# Acceleration factor of a ceramic ball grid array, inferred from chamber lives

## Problem

Ceramic ball grid array packages are to serve in a telecom cabinet, where their solder joints pass through 1 temperature cycle per day. Sensors in the cabinet read a lowest joint temperature of 298 K and a highest of 328 K. Each reading has an independent standard uncertainty of 0.5 K.

Eight groups of 16 packages were cycled in chambers until every package had failed. $N$ is the geometric mean of the cycles to failure in a group, rounded to three significant figures. All data were made for this exercise.

| Group | Swing $\Delta T$ (K) | Frequency $f$ (1/day) | $T_{\max}$ (K) | $N$ (cycles) |
|---|---|---|---|---|
| 1 | 60 | 6 | 333 | 1820 |
| 2 | 100 | 6 | 333 | 600 |
| 3 | 60 | 48 | 333 | 3380 |
| 4 | 100 | 48 | 333 | 1320 |
| 5 | 60 | 6 | 373 | 1050 |
| 6 | 100 | 6 | 373 | 415 |
| 7 | 60 | 48 | 373 | 2310 |
| 8 | 100 | 48 | 373 | 784 |

Within each group the natural logarithm of the single lives is normally distributed with the known standard deviation $s=$ 0.20. The lives of different packages are independent. The median life obeys

$$N=C\left(\frac{f}{f_*}\right)^{m}\left(\frac{\Delta T}{\Delta T_*}\right)^{-q}\exp\!\left(\frac{E_a}{kT_{\max}}\right),$$

with $f_*=1$ per day and $\Delta T_*=1$ K. Here $T_{\max}$ is an absolute temperature, $k$ is Boltzmann's constant and $E_a$ is an energy per particle. The constants $C,m,q,E_a$ are the same in the chambers and in the cabinet. Chamber settings are exact unless a part says otherwise.

**(a)** Derive the acceleration factor $AF=N_{\rm use}/N_{\rm test}$ and the corresponding ratio of times to failure. (3 marks)

**(b)** Infer $q$, $m$ and $E_a$. (6 marks)

**(c)** Derive their standard errors and test the model against the data at a significance level of 0.05. (6 marks)

**(d)** Find $AF$ between group 8 and the cabinet, with the error that comes from the chamber lives. (4 marks)

**(e)** Find the median life in the cabinet, with its error including that of the sensors. (6 marks)

**(f)** Bound the effect of rounding. Then find what happens if all recorded lives, or all recorded chamber swings, are too high by a common factor. (5 marks)

## Solution

### (a) The acceleration factor

Write the model once for use and once for test, and divide. $C$, $f_*$ and $\Delta T_*$ cancel:

$$AF=\left(\frac{\Delta T_{\rm test}}{\Delta T_{\rm use}}\right)^{q}\left(\frac{f_{\rm use}}{f_{\rm test}}\right)^{m}\exp\!\left[\frac{E_a}{k}\left(\frac1{T_{\max,\rm use}}-\frac1{T_{\max,\rm test}}\right)\right].$$

This is the Norris–Landzberg factor. It compares numbers of cycles. Since $N$ cycles take the time $t=N/f$, the ratio of times is

$$\frac{t_{\rm use}}{t_{\rm test}}=AF\,\frac{f_{\rm test}}{f_{\rm use}}.$$

### (b) Inference of the parameters

Let $\theta=E_a/k$ and $y=\ln N$. The model is then linear in its unknowns:

$$y=\ln C+m\ln\frac{f}{f_*}-q\ln\frac{\Delta T}{\Delta T_*}+\frac{\theta}{T_{\max}}.$$

Each variable takes a low value (L) and a high value (H). Define the spans

$$L_1=\ln\frac{\Delta T_H}{\Delta T_L},\qquad L_2=\ln\frac{f_H}{f_L},\qquad L_3=\frac1{T_L}-\frac1{T_H}.$$

Their values are $L_1=$ 0.5108, $L_2=$ 2.079 and $L_3=$ 3.220 × 10⁻⁴ K$^{-1}$. Next define coordinates that equal $-1$ at the low and $+1$ at the high value:

$$z_1=\frac{2}{L_1}\ln\frac{\Delta T}{\sqrt{\Delta T_L\Delta T_H}},\quad z_2=\frac{2}{L_2}\ln\frac{f}{\sqrt{f_Lf_H}},\quad z_3=\frac{2}{L_3}\left[\frac12\left(\frac1{T_L}+\frac1{T_H}\right)-\frac1{T_{\max}}\right].$$

In these coordinates

$$y=b_0+b_1z_1+b_2z_2+b_3z_3,\qquad b_1=-\frac{qL_1}{2},\quad b_2=\frac{mL_2}{2},\quad b_3=-\frac{\theta L_3}{2}.$$

With $z_{i0}=1$ for every group $i$, the table contains each combination of signs once, so that $\sum_i z_{ij}z_{il}=8\delta_{jl}$. Put $\hat b_j=\frac18\sum_i z_{ij}y_i$. The sum of squared deviations becomes

$$\sum_i\Big(y_i-\sum_jb_jz_{ij}\Big)^2=\sum_iy_i^2-8\sum_j\hat b_j^2+8\sum_j(b_j-\hat b_j)^2 .$$

It is smallest at $b_j=\hat b_j$. The $y_i$ are normal with equal variances, so these least-squares values are also the maximum-likelihood values.

The logarithms of the data are:

| Group | 1 | 2 | 3 | 4 | 5 | 6 | 7 | 8 |
|---|---|---|---|---|---|---|---|---|
| $y_i$ | 7.5066 | 6.3969 | 8.1256 | 7.1854 | 6.9565 | 6.0283 | 7.7450 | 6.6644 |

They give

- $\hat b_0=$ 7.0761
- $\hat b_1=$ -0.5073
- $\hat b_2=$ 0.3540
- $\hat b_3=$ -0.2275

Solving for the physical parameters,

$$\hat q=-\frac{2\hat b_1}{L_1},\qquad \hat m=\frac{2\hat b_2}{L_2},\qquad \hat\theta=-\frac{2\hat b_3}{L_3}.$$

Hence $\hat q=$ 1.99, $\hat m=$ 0.340 and $\hat\theta=$ 1410 K, which corresponds to $\hat E_a=k\hat\theta=$ 122 meV.

### (c) Standard errors and test of the model

Each $y_i$ is the mean of 16 independent logarithms, because the logarithm of a geometric mean is the mean of the logarithms. Its standard error is

$$u=\frac{s}{\sqrt n},$$

which is 0.050. An estimate $\sum_iw_iy_i$ with fixed weights has variance $u^2\sum_iw_i^2$. For $\hat b_j$ the weights are $\pm\frac18$, so

$$\operatorname{Var}\hat b_j=\frac{u^2}{8},\qquad \operatorname{Cov}(\hat b_j,\hat b_l)=\frac{u^2}{64}\sum_iz_{ij}z_{il}=0\quad(j\ne l).$$

Multiplication by $2/L_j$ gives

$$\sigma_q=\frac{u}{\sqrt2\,L_1},\qquad \sigma_m=\frac{u}{\sqrt2\,L_2},\qquad \sigma_\theta=\frac{u}{\sqrt2\,L_3}.$$

| Parameter | Estimate | Standard error |
|---|---|---|
| $q$ | 1.99 | 0.069 |
| $m$ | 0.340 | 0.017 |
| $E_a$ (meV) | 122 | 9.5 |

The three errors are uncorrelated. Each is inversely proportional to the span of its own variable, so doubling a span halves the error of the matching parameter.

For the test, insert $b_j=\hat b_j$ in the sum of squares and divide by the known variance:

$$\chi^2=\frac{1}{u^2}\Big(\sum_iy_i^2-8\sum_j\hat b_j^2\Big).$$

The result is $\chi^2=$ 5.29. Eight data and four fitted coefficients leave four degrees of freedom, for which the density of $\chi^2$ is $\frac14xe^{-x/2}$. The probability of a value at least as large is

$$p=\int_{\chi^2}^{\infty}\frac{x}{4}e^{-x/2}\,dx=\Big(1+\frac{\chi^2}{2}\Big)e^{-\chi^2/2}.$$

This is 0.26, which exceeds 0.05. The data do not reject the model at that level.

### (d) Acceleration factor from group 8 to the cabinet

The cabinet swing is $\Delta T_{\rm use}=T_{\max,\rm use}-T_{\min,\rm use}=$ 30 K. The logarithm of $AF$ is a sum of three terms, each linear in one parameter. The error of a term is therefore the parameter's standard error times the absolute value of its coefficient.

| Term of $\ln AF$ | Value | Standard error |
|---|---|---|
| $\hat q\ln(\Delta T_{\rm test}/\Delta T_{\rm use})$ | 2.392 | 0.083 |
| $\hat m\ln(f_{\rm use}/f_{\rm test})$ | -1.318 | 0.066 |
| $\hat\theta\,(1/T_{\max,\rm use}-1/T_{\max,\rm test})$ | 0.520 | 0.040 |
| Sum | 1.593 | 0.114 |

The errors add in squares because the parameters are uncorrelated:

$$\sigma_{\ln AF}^2=\frac{u^2}{2}\left[\left(\frac{\ln(\Delta T_{\rm test}/\Delta T_{\rm use})}{L_1}\right)^2+\left(\frac{\ln(f_{\rm use}/f_{\rm test})}{L_2}\right)^2+\left(\frac{1/T_{\max,\rm use}-1/T_{\max,\rm test}}{L_3}\right)^2\right].$$

Thus $AF=$ 4.92, and one standard error in the logarithm spans the range from 4.39 to 5.51. The swing term contributes the largest error. The frequency term is negative: at the estimated positive $m$, slower cycling reduces the number of cycles survived.

The ratio of times is $AF\,f_{\rm test}/f_{\rm use}=$ 236. Its relative error is that of $AF$, since the frequencies are exact.

### (e) Median life in the cabinet

Group 8 lies at $z_1=z_2=z_3=1$. Its fitted life is

$$\hat N_8=\exp(\hat b_0+\hat b_1+\hat b_2+\hat b_3),$$

or 809 cycles. The cabinet life is $\hat N_{\rm use}=AF\,\hat N_8=$ 3980 cycles. At 1 cycle per day and 365 days per year this is 10.9 years.

**Error from the chamber lives.** $AF$ and $\hat N_8$ come from the same data and are correlated. Let $\zeta_j$ be the cabinet's coordinates $z_j$. Then

$$\ln AF=\sum_{j=1}^3\hat b_j(\zeta_j-1),\qquad \operatorname{Cov}(\ln AF,\ln\hat N_8)=\frac{u^2}{8}\sum_{j=1}^3(\zeta_j-1).$$

The coordinates are $\zeta_1=$ -3.71, $\zeta_2=$ -2.72 and $\zeta_3=$ -1.28, so the covariance is negative. Adding the two logarithms first removes the need to treat it separately:

$$\ln\hat N_{\rm use}=\hat b_0+\sum_{j=1}^3\hat b_j\zeta_j,\qquad \sigma_N^2=\frac{u^2}{8}\left(1+\zeta_1^2+\zeta_2^2+\zeta_3^2\right).$$

This gives $\sigma_N=$ 0.086, which is smaller than $\sigma_{\ln AF}$. Treating $AF$ and $\hat N_8$ as independent would give the larger value 0.119.

**Error from the sensors.** An error in $T_{\max,\rm use}$ enters both the swing and the exponential. To first order in the reading errors,

$$\delta\ln N_{\rm use}=-\left(\frac{q}{\Delta T_{\rm use}}+\frac{\theta}{T_{\max,\rm use}^2}\right)\delta T_{\max}+\frac{q}{\Delta T_{\rm use}}\,\delta T_{\min}.$$

With independent readings of standard uncertainty $u_T$,

$$\sigma_T=u_T\sqrt{\left(\frac{q}{\Delta T_{\rm use}}+\frac{\theta}{T_{\max,\rm use}^2}\right)^2+\left(\frac{q}{\Delta T_{\rm use}}\right)^2}.$$

At the estimated parameters $\sigma_T=$ 0.052.

**Total.** Sensor errors are independent of the chamber lives. To first order the combined error is $\sigma=\sqrt{\sigma_N^2+\sigma_T^2}=$ 0.101. The range $\hat N_{\rm use}e^{\pm\sigma}$ runs from 3600 to 4400 cycles, or from 9.85 to 12.1 years. It describes the uncertainty of the median.

The standard error of $\ln\hat N_{\rm use}$ and its two contributions are plotted against the cabinet swing, with $T_{\max,\rm use}=$ 328 K, a frequency of 1 cycle per day and $u_T=$ 0.5 K held fixed. The chamber contribution is smallest at the geometric mean of the two chamber swings, 77.5 K, where $\zeta_1=0$, and grows as the cabinet swing moves away from it. Towards small swings the sensor contribution grows as well, but it stays below that of the chamber lives over the range shown.

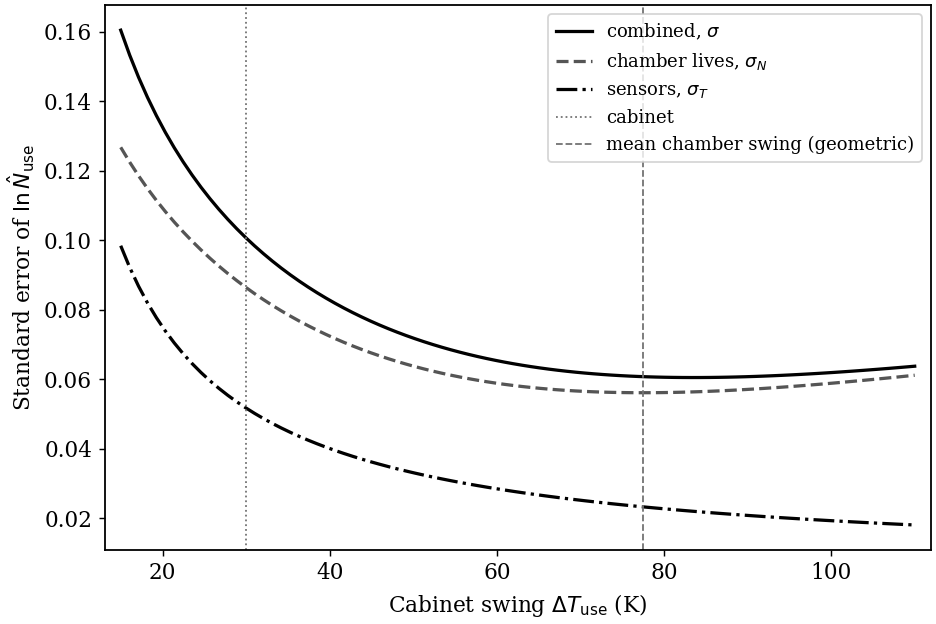

### (f) Rounding and common errors

**Rounding.** A number with three significant figures is at least 100 units of its last figure, and rounding changes it by at most half a unit. The relative change is at most $1/200$, and each $y_i$ is wrong by at most

$$\delta=-\ln\left(1-\frac1{200}\right).$$

The estimates of $q$, $m$, $\theta$, $\ln AF$ and $\ln N_{\rm use}$ all have the form $\sum_iw_iy_i$. By the Cauchy–Schwarz inequality the shift of any of them obeys

$$\Big|\sum_iw_i\,\delta y_i\Big|\le\delta\sum_i|w_i|\le\delta\sqrt{8\sum_iw_i^2}.$$

The standard error from the chamber lives is $u\sqrt{\sum_iw_i^2}$. Rounding therefore shifts each estimate by at most the fraction $\sqrt8\,\delta/u=$ 0.28 of that standard error, which is less than one third.

**Lives too high by a common factor.** If every recorded life is $g$ times the true life, each $y_i$ is too high by $\ln g$. Since $\sum_iz_{ij}=0$ for $j=1,2,3$, this changes $\hat b_0$ alone, by $\ln g$. The estimates of $q$, $m$, $E_a$ and $AF$ stay the same, while $\hat N_{\rm use}$ is too high by the factor $g$.

**Chamber swings too high by a common factor.** Let the recorded swings be $1+\varepsilon$ times the true swings, with correct readings of $T_{\max}$ and of the cabinet temperatures. The ratio $\Delta T_H/\Delta T_L$ is unaffected, so $\hat q$ is unaffected, and so are $\hat m$ and $\hat\theta$. The test swing in $AF$ must be divided by $1+\varepsilon$:

$$AF_{\rm corrected}=\frac{AF}{(1+\varepsilon)^{q}},\qquad N_{\rm use,corrected}=\frac{\hat N_{\rm use}}{(1+\varepsilon)^{q}}.$$

For $\varepsilon=$ 0.02 the cabinet life falls from 3980 to 3820 cycles. The fitted lives at the eight chamber settings do not change, so $\chi^2$ does not change either and cannot reveal this error.